Margin comments on the Its–Matveev formula: a wrong attempt and its repair

Conventions. Let H = −d²/dx² + u, with u real, smooth and bounded, band edges E₀ < … < E_2g, and R(E) = ∏(E − Eⱼ). Then R > 0 inside the bands and R < 0 inside the g gaps. Finite-gap means here that the kernel of (H − E)⁻¹ has the diagonal G = F/(2√(−R)), where F = ∏(E − μⱼ(x)) has degree g. Primes denote x-derivatives.

Setting. For elevation η, depth h and long-wave speed c, take the KdV equation

η_t + cη_X + (3c/2h)ηη_X + (ch²/6)η_XXX = 0.

With x = (X − ct)/h, τ = ct/(6h) and η = −2hu/3 it becomes u_τ − 6uu′ + u‴ = 0, which conserves the edges. Our two-phase model (g = 2) has h = 3 m and assumed edges 0, 0.04, 0.07, 0.15, 0.17.

The attempt (wrong). Start from the trace formula

u = ΣEⱼ − 2Σμⱼ. (1)

"On the curve y² = R(E), y is real over the bands, so

μ₁ ∈ [E₀, E₁], μ₂ ∈ [E₂, E₃], μⱼ′² = 4R(μⱼ)/(μ₁ − μ₂)²." (W)

Over all phases η then spans -0.58 m to -0.10 m. This answer is wrong.

The symptom. Let Δ = (E₂ − E₁) + (E₄ − E₃). Lines (1) and (W) give u ≥ E₀ + Δ. Since −d²/dx² is nonnegative, the spectrum cannot start below 0.05. Yet it was to start at 0.

The faulty line. It is (W), in both its intervals and its sign.

Mending the intervals. Just above each band Im G ≥ 0, while the imaginary √(−R) changes sign from one band to the next. So F alternates in sign, and each closed gap holds one of its g zeros.

Mending the sign. Write F = ψ₊ψ₋, with Hψ± = Eψ± and squared Wronskian −4R. Differentiating twice gives

2FF″ − F′² − 4(u − E)F² = 4R.

The coefficient of E^(2g) yields (1). Setting E = μⱼ yields

μⱼ′ = 2iyⱼ/∏_(k≠j)(μⱼ − μₖ), yⱼ² = R(μⱼ). (2)

Real motion thus requires R(μⱼ) ≤ 0. For g = 1 and edges k², 1, 1 + k² (modulus 0 < k < 1), μ = 1 + k²cn²x solves (2), and (1) gives u = 2k²sn²x.

Reaching theta. Let the cycle aⱼ encircle gap j and bⱼ the first j bands, with intersection number aⱼ∘bⱼ = 1. Normalise ωⱼ = (cⱼE^(g−1) + lower powers)dE/y to a-periods δⱼₖ. Their b-periods form B, and

θ(z|B) = Σ exp(iπn·Bn + 2πin·z), n ∈ ℤᵍ.

By (2) and Lagrange interpolation, the Abel sum Σₖ∫^(μₖ) ωⱼ has constant slope Uⱼ = 2icⱼ. By Riemann's bilinear relation, Uⱼ is the bⱼ-period of dp/(2π), where dp has zero a-periods and a single pole, dp ∼ d√E, at infinity.

By Riemann's vanishing theorem, θ(A(P) − Ux − D|B), with A the Abel map and D a suitable constant, vanishes at the points P = (μⱼ, yⱼ). Integrating E d ln θ around the cut surface gives Σμⱼ = Σ∮_(aⱼ) Eωⱼ + (ln θ(Ux + D|B))″, the last term coming from infinity. Then (1) becomes

u = −2(ln θ(Ux + D|B))″ + C, C = ΣEⱼ − 2Σ∮_(aⱼ) Eωⱼ. (3)

Size of the error. At Ux + D = (0, 0) and (½, ½), formula (3) gives the lowest trough, -0.10 m, and the highest crest, 0.10 m. Their difference is 4hΔ/3 = 0.20 m. The attempt replaces Δ by the total finite band width (E₁ − E₀) + (E₃ − E₂) and gets 0.48 m, too large by a factor of 2.4. Its highest crest lies at the level of the true lowest trough.

Formula (3) gives the profile plotted here for h = 3 m, the assumed edges and D = (0, 0), with the rapidly converging theta series cut to |nⱼ| ≤ 1. The two-phase wave has its lowest trough at x = 0 and stays between -0.10 m and 0.10 m. The attempt (W) would put the whole surface in the wider strip below it, reaching down to -0.58 m.

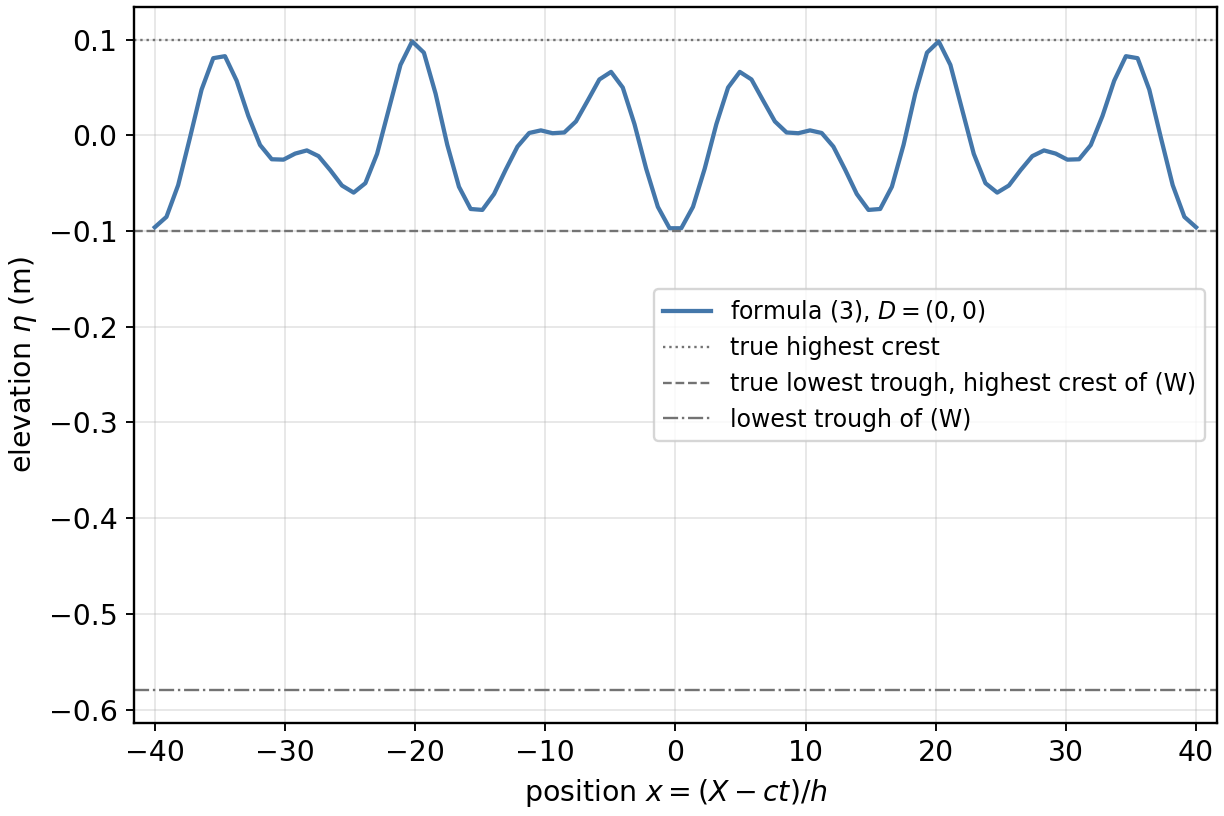

